\section{Landau levels of massive Dirac valleys}

\subsection{Model and conventions}

A two-dimensional semiconductor has band edges in two valleys, labelled $\tau=+1$ and $\tau=-1$. Near each valley the electron states are described by two-component envelope functions. The upper component refers to the conduction-band-edge orbital and the lower component to the valence-band-edge orbital. The premises are as follows.
\begin{itemize}
\item The Hamiltonian is linear in momentum, with a real velocity $v>0$ and a gap $\Delta>0$ that are the same in both valleys.
\item One spin state is kept in each valley, and its Zeeman energy is set to zero.
\item Electrons do not interact with one another, and the layer is free of disorder.
\item The two valleys are not coupled.
\end{itemize}
The electron charge is $-e$ with $e>0$, and the magnetic field is $\mathbf B=B\hat{\mathbf z}$ with $B>0$, normal to the layer. The kinetic momentum is $\boldsymbol\pi=\mathbf p+e\mathbf A$ with $\nabla\times\mathbf A=\mathbf B$, and the Hamiltonian reads
\begin{equation}
H_\tau=v\left(\tau\sigma_x\pi_x+\sigma_y\pi_y\right)+\frac{\Delta}{2}\sigma_z .
\label{eq:H}
\end{equation}
Energies are measured from the middle of the gap.

At $B=0$ the momentum is a number $\hbar\mathbf k$. The three Pauli matrices anticommute pairwise and square to one, so $H_\tau^2=\Delta^2/4+\hbar^2v^2k^2$. Since $H_\tau$ is traceless, its two eigenvalues are
\begin{equation}
E_\pm(k)=\pm\sqrt{\frac{\Delta^2}{4}+\hbar^2v^2k^2}.
\end{equation}
The curvature of the upper band at $k=0$ defines the band-edge mass,
\begin{equation}
\frac{1}{m^*}=\frac{1}{\hbar^2}\left.\frac{d^2E_+}{dk^2}\right|_{k=0}=\frac{2v^2}{\Delta},
\qquad m^*=\frac{\Delta}{2v^2}.
\label{eq:mass}
\end{equation}
The corresponding cyclotron frequency is $\omega_c=eB/m^*$.

\subsection{Ladder operators and orbital states}

The components of the kinetic momentum do not commute in the field. With $p_j=-i\hbar\partial_j$,
\begin{equation}
[\pi_x,\pi_y]=e[p_x,A_y]+e[A_x,p_y]
=-i\hbar e\left(\partial_xA_y-\partial_yA_x\right)=-i\hbar eB .
\end{equation}
For the combinations $\pi_\pm=\pi_x\pm i\pi_y$ this gives
\begin{equation}
[\pi_-,\pi_+]=2i[\pi_x,\pi_y]=2\hbar eB .
\end{equation}
The operators
\begin{equation}
a=\frac{\pi_-}{\sqrt{2\hbar eB}},\qquad
a^\dagger=\frac{\pi_+}{\sqrt{2\hbar eB}}
\label{eq:a}
\end{equation}
therefore satisfy $[a,a^\dagger]=1$.

A complete set of orbital states follows in the gauge $\mathbf A=(0,Bx,0)$. The Hamiltonian then commutes with $p_y$, and the $y$ dependence can be taken as $\exp(iky)$. In this sector $\pi_x=p_x$ and $\pi_y=\hbar k+eBx=eB(x-x_k)$, where $x_k=-\hbar k/(eB)$. With the magnetic length $\ell=\sqrt{\hbar/(eB)}$ and $X=(x-x_k)/\ell$,
\begin{equation}
a=-\frac{i}{\sqrt2}\left(X+\frac{d}{dX}\right).
\label{eq:aX}
\end{equation}
Apart from the factor $-i$, this is the lowering operator of the harmonic oscillator. Let $\psi_n(X)$ be the normalised oscillator functions, $n=0,1,2,\dots$, for which $(X+d/dX)\psi_n=\sqrt{2n}\,\psi_{n-1}$. The states $|n\rangle=i^n\psi_n$ absorb the phase:
\begin{equation}
a|n\rangle=\sqrt n\,|n-1\rangle,\qquad
a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle,\qquad a|0\rangle=0 .
\end{equation}
The oscillator functions are complete, so the states $|n\rangle$ span the orbital space at each $k$.

The energies found below do not depend on $k$, which fixes the degeneracy. In a rectangle $L_x\times L_y$ with periodic boundary conditions along $y$, the values of $k$ are spaced by $2\pi/L_y$. Counting the states whose centre $x_k$ lies within the width $L_x$ gives a range $eBL_x/\hbar$ of $k$, hence
\begin{equation}
\frac{N_k}{L_xL_y}=\frac{eB}{2\pi\hbar}
\label{eq:deg}
\end{equation}
states per unit area in each level of each valley.

\subsection{The spectrum of the two valleys}

Define the energy $\varepsilon=v\sqrt{2\hbar eB}$. For $\tau=+1$ the off-diagonal elements of $\sigma_x\pi_x+\sigma_y\pi_y$ are $\pi_-$ in the upper right and $\pi_+$ in the lower left. For $\tau=-1$ the matrix $-\sigma_x\pi_x+\sigma_y\pi_y$ has $-\pi_+$ in the upper right and $-\pi_-$ in the lower left. Inserting \eqref{eq:a} gives
\begin{equation}
H_{+}=\begin{pmatrix}\Delta/2&\varepsilon a\\ \varepsilon a^\dagger&-\Delta/2\end{pmatrix},
\qquad
H_{-}=\begin{pmatrix}\Delta/2&-\varepsilon a^\dagger\\ -\varepsilon a&-\Delta/2\end{pmatrix}.
\label{eq:Hpm}
\end{equation}

In valley $\tau=+1$, take for $n\ge1$ the pair of basis spinors
\begin{equation}
\begin{pmatrix}|n-1\rangle\\0\end{pmatrix},\qquad
\begin{pmatrix}0\\|n\rangle\end{pmatrix}.
\label{eq:pairp}
\end{equation}
Since $a|n\rangle=\sqrt n|n-1\rangle$ and $a^\dagger|n-1\rangle=\sqrt n|n\rangle$, $H_+$ maps their span into itself. In valley $\tau=-1$ the corresponding pair is
\begin{equation}
\begin{pmatrix}|n\rangle\\0\end{pmatrix},\qquad
\begin{pmatrix}0\\-|n-1\rangle\end{pmatrix},
\label{eq:pairm}
\end{equation}
where the minus sign compensates the signs in $H_-$. In both valleys the Hamiltonian within the pair is the same matrix,
\begin{equation}
h_n=\begin{pmatrix}\Delta/2&\varepsilon\sqrt n\\ \varepsilon\sqrt n&-\Delta/2\end{pmatrix}.
\label{eq:block}
\end{equation}
It is traceless and its square is $(\Delta^2/4+n\varepsilon^2)$ times the unit matrix. Its eigenvalues are therefore $\pm E_n$, with
\begin{equation}
\boxed{\;E_n=\sqrt{\frac{\Delta^2}{4}+2n\hbar v^2eB},\qquad n\ge1 .\;}
\label{eq:En}
\end{equation}

One basis spinor in each valley is left over from these pairs. For $\tau=+1$ the pairs contain every upper state $|0\rangle,|1\rangle,\dots$, but the lower states only from $|1\rangle$ onwards. The missing spinor has $|0\rangle$ in the lower component. For $\tau=-1$ it has $|0\rangle$ in the upper component. Because $a|0\rangle=0$, both are eigenstates:
\begin{equation}
H_+\begin{pmatrix}0\\|0\rangle\end{pmatrix}=-\frac{\Delta}{2}\begin{pmatrix}0\\|0\rangle\end{pmatrix},
\qquad
H_-\begin{pmatrix}|0\rangle\\0\end{pmatrix}=+\frac{\Delta}{2}\begin{pmatrix}|0\rangle\\0\end{pmatrix}.
\label{eq:zero}
\end{equation}
The pairs and the single spinors together span the whole space at each $k$, so the spectrum is complete. The $n=0$ level has energy
\begin{equation}
\boxed{\;E_{0,\tau}=-\tau\,\frac{\Delta}{2}.\;}
\end{equation}
It belongs to the valence band in valley $\tau=+1$ and to the conduction band in valley $\tau=-1$.

The two $n=0$ levels stay flat at opposite band edges, one in each valley, while the levels with $n=1$ and $n=2$, common to both valleys, move away from the gap as the field grows. The energies are plotted for $B>0$ in units of $\Delta$ against $\hbar\omega_c/\Delta$, which is proportional to $B$ at fixed $v$ and $\Delta$.

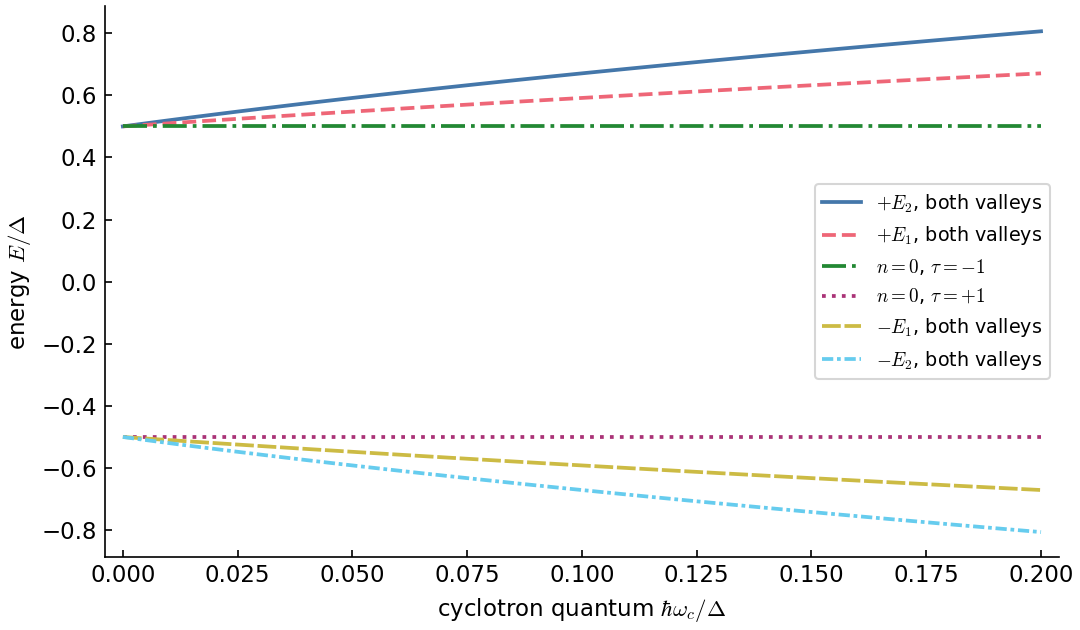

The assignment depends on the direction of the field. For $B<0$ the commutator $[\pi_-,\pi_+]$ is negative, and $\pi_+$ takes the role of the lowering operator. The operators $a$ and $a^\dagger$ then exchange places in \eqref{eq:Hpm}, with $|B|$ in place of $B$, and the $n=0$ level of each valley moves to the opposite band edge.

\subsection{The offset between the valley ladders}

It is convenient to extend \eqref{eq:En} to $E_0=\Delta/2$. From \eqref{eq:mass}, $\varepsilon^2=2\hbar v^2eB=\Delta\,\hbar\omega_c$, so
\begin{equation}
E_n=\frac{\Delta}{2}\sqrt{1+\frac{4n\hbar\omega_c}{\Delta}} .
\end{equation}
For $4n\hbar\omega_c<\Delta$ the square root can be expanded:
\begin{equation}
E_n=\frac{\Delta}{2}+n\hbar\omega_c-\frac{n^2(\hbar\omega_c)^2}{\Delta}+\dots
\label{eq:exp}
\end{equation}

Now number the levels of each band by a rank $N=0,1,2,\dots$, starting at the band edge. In the conduction band, the level of rank $N$ has energy $E_{N+1}$ for $\tau=+1$ and $E_N$ for $\tau=-1$. In the valence band it has energy $-E_N$ for $\tau=+1$ and $-E_{N+1}$ for $\tau=-1$. In both bands, the level of valley $\tau=+1$ lies above the level of equal rank in valley $\tau=-1$ by
\begin{equation}
C_N=E_{N+1}-E_N .
\end{equation}
The identity $E_{N+1}^2-E_N^2=\varepsilon^2=\Delta\hbar\omega_c$ turns this into
\begin{equation}
\boxed{\;C_N=\hbar\omega_c\,\frac{\Delta}{E_N+E_{N+1}}
=\hbar\omega_c\left[1-(2N+1)\frac{\hbar\omega_c}{\Delta}+\dots\right].\;}
\label{eq:offset}
\end{equation}
The offset tends to one cyclotron quantum $\hbar\omega_c=\hbar eB/m^*$ in the sense that $C_N/\hbar\omega_c\to1$ as $B\to0$ at fixed $N$. At any finite field the denominator exceeds $\Delta$, so the offset is smaller than $\hbar\omega_c$. It also decreases with rank, because $E_N+E_{N+1}$ grows with $N$.

The offset compares levels of equal rank. At equal index $n\ge1$ the energies of the two valleys coincide. The ladders thus differ by the presence or absence of the level at the band edge. To first order in $B$, both statements are contained in
\begin{equation}
E^{c}_{N,\tau}=\frac{\Delta}{2}+\left(N+\frac{1+\tau}{2}\right)\hbar\omega_c,\qquad
E^{v}_{N,\tau}=-\frac{\Delta}{2}-\left(N+\frac{1-\tau}{2}\right)\hbar\omega_c .
\label{eq:rank}
\end{equation}
Relative to the oscillator ladders with $N+1/2$, valley $\tau$ is displaced by $\tau\hbar\omega_c/2$ in both bands. The displacement cancels in the energy difference between a conduction level and a valence level of equal rank.

\subsection{Inter-level transitions}

Let light of angular frequency $\omega$ produce a spatially uniform field in the layer, with vector potential $\mathbf A_L(t)$. It is added to $\mathbf A$ in $\boldsymbol\pi$. Since \eqref{eq:H} is linear in $\boldsymbol\pi$, the perturbation is $H'=e\mathbf A_L\cdot\hat{\mathbf v}$ with
\begin{equation}
\hat v_x=\frac{\partial H_\tau}{\partial\pi_x}=\tau v\sigma_x,\qquad
\hat v_y=\frac{\partial H_\tau}{\partial\pi_y}=v\sigma_y .
\end{equation}
Consider $\mathbf A_L=A_0(\cos\omega t,\sin\omega t)$, which rotates counterclockwise for an observer towards whom $\mathbf B$ points. With $\hat v_\pm=\hat v_x\pm i\hat v_y$,
\begin{equation}
H'=\frac{eA_0}{2}\left(\hat v_+\exp(-i\omega t)+\hat v_-\exp(i\omega t)\right).
\end{equation}
In time-dependent perturbation theory of first order, the term with $\exp(-i\omega t)$ causes absorption. Counterclockwise light is therefore absorbed through $\hat v_+$. Reversing the rotation exchanges $\hat v_+$ and $\hat v_-$, so clockwise light is absorbed through $\hat v_-$.

The matrix elements require the eigenvectors of \eqref{eq:block}. Define $0\le\theta_n<\pi/2$ by $\cos\theta_n=\Delta/(2E_n)$ and $\sin\theta_n=\varepsilon\sqrt n/E_n$. Then $h_n=E_n(\sigma_z\cos\theta_n+\sigma_x\sin\theta_n)$. With $c_n=\cos(\theta_n/2)$ and $s_n=\sin(\theta_n/2)$, the eigenvector for $+E_n$ is $(c_n,s_n)$ and that for $-E_n$ is $(-s_n,c_n)$. In the bases \eqref{eq:pairp} and \eqref{eq:pairm} the states are
\begin{align}
\tau=+1:\quad |n,+\rangle&=\begin{pmatrix}c_n|n-1\rangle\\ s_n|n\rangle\end{pmatrix},&
|n,-\rangle&=\begin{pmatrix}-s_n|n-1\rangle\\ c_n|n\rangle\end{pmatrix},\\
\tau=-1:\quad |n,+\rangle&=\begin{pmatrix}c_n|n\rangle\\ -s_n|n-1\rangle\end{pmatrix},&
|n,-\rangle&=\begin{pmatrix}-s_n|n\rangle\\ -c_n|n-1\rangle\end{pmatrix}.
\end{align}
Because $c_0=1$ and $s_0=0$, the same expressions give the single states \eqref{eq:zero}: $|0,-\rangle$ for $\tau=+1$ and $|0,+\rangle$ for $\tau=-1$.

Let $\sigma_+$ be the matrix whose one nonzero element, equal to 1, stands in the upper right, and let $\sigma_-=\sigma_+^\dagger$. Then $\hat v_+=2v\sigma_+$ for $\tau=+1$ and $\hat v_+=-2v\sigma_-$ for $\tau=-1$. For $\tau=+1$, a matrix element of $\hat v_+$ from $n$ to $n'$ contains $\langle n'-1|n\rangle$, formed from the upper component of the final state and the lower component of the initial state. For $\tau=-1$ the components are interchanged, and the overlap is again $\langle n'-1|n\rangle$. Hence
\begin{equation}
\hat v_+:\ n\to n+1,\qquad \hat v_-:\ n\to n-1
\end{equation}
in both valleys. The second rule follows from the first because $\hat v_-=\hat v_+^\dagger$.

Take first a filled valence band and an empty conduction band. The transitions from $-E_n$ to $E_{n+1}$ and from $-E_{n+1}$ to $E_n$ have the same photon energy,
\begin{equation}
\boxed{\;T_n=E_n+E_{n+1}=\Delta+(2n+1)\hbar\omega_c+\dots,\qquad n\ge0 .\;}
\label{eq:T}
\end{equation}
For $\tau=+1$ their matrix elements are
\begin{align}
\langle n+1,+|\hat v_+|n,-\rangle&=2v\,c_nc_{n+1},\qquad n\ge0,\\
\langle n,+|\hat v_-|n+1,-\rangle&=-2v\,s_ns_{n+1},\qquad n\ge1.
\end{align}
For $\tau=-1$ the same evaluation gives
\begin{align}
\langle n,+|\hat v_-|n+1,-\rangle&=2v\,c_nc_{n+1},\qquad n\ge0,\\
\langle n+1,+|\hat v_+|n,-\rangle&=-2v\,s_ns_{n+1},\qquad n\ge1.
\end{align}
The two valleys exchange their response when the rotation of the light is reversed. In a given valley, the squared matrix elements for the two rotations have the ratio
\begin{equation}
R_n=\tan^2\frac{\theta_n}{2}\tan^2\frac{\theta_{n+1}}{2}
=\frac{(E_n-\Delta/2)(E_{n+1}-\Delta/2)}{(E_n+\Delta/2)(E_{n+1}+\Delta/2)},
\label{eq:R}
\end{equation}
where $\tan^2(\theta/2)=(1-\cos\theta)/(1+\cos\theta)$ has been used. For $n=0$ the ratio vanishes. The lowest interband line absorbs counterclockwise light in valley $\tau=+1$ and clockwise light in valley $\tau=-1$, at the same photon energy $T_0$.

Now place one electron in the lowest conduction level of each valley. Counterclockwise light raises it to the next level. For $\tau=-1$ the transition is $0\to1$, with photon energy $C_0$ and matrix element $2v\,c_0s_1$. For $\tau=+1$ it is $1\to2$, with photon energy $C_1$ and matrix element $2v\,s_1c_2$. Both matrix elements are nonzero. By \eqref{eq:exp} the two lines are split by
\begin{equation}
C_0-C_1=2E_1-E_0-E_2=\frac{2(\hbar\omega_c)^2}{\Delta}+\dots
\label{eq:split}
\end{equation}
The intraband and interband energies are linked by $C_nT_n=E_{n+1}^2-E_n^2$, that is,
\begin{equation}
C_nT_n=\Delta\,\hbar\omega_c .
\end{equation}

\subsection{Illustration: a model layer of MoSe$_2$}

A single layer of MoSe$_2$ is modelled by \eqref{eq:H} in a field of 20~T. The velocity is written as $v=a_0t/\hbar$, where $a_0$ is the in-plane lattice constant and $t$ a coupling energy. The layer is assigned the value of bulk 2H-MoSe$_2$, $a_0=$ 3.289~\AA\ (compiled value at 300~K, arXiv:1605.07067). The coupling energy $t=$ 1.0~eV and the gap $\Delta=$ 1.5~eV are assumed parameters. The results below are those of this model.

The velocity is 500~km/s, and \eqref{eq:mass} gives $m^*=$ 0.528~$m_e$, with $m_e$ the free-electron mass. The cyclotron quantum is $\hbar\omega_c=$ 4.383~meV. By \eqref{eq:deg}, each level of each valley holds one state per 207~nm$^2$. The energies $T_n$ and $C_n$ and the ratio $R_n$ follow from \eqref{eq:En} and \eqref{eq:R}:
\begin{center}
\begin{tabular}{cccc}
$n$ & $T_n$ (eV) & $C_n$ (meV) & $R_n$ (parts per million)\\
\hline
0 & 1.50437 & 4.370 & 0\\
1 & 1.51308 & 4.345 & 16.8\\
2 & 1.52175 & 4.320 & 49.8
\end{tabular}
\end{center}
The lowest interband line lies 4.370~meV above the gap energy. This distance equals $C_0$, the offset between the lowest conduction levels of the two valleys, and it is smaller than $\hbar\omega_c$ by 0.290~percent. The intraband lines of the two valleys, $C_0$ for $\tau=-1$ and $C_1$ for $\tau=+1$, are separated by 25.2~$\mu$eV.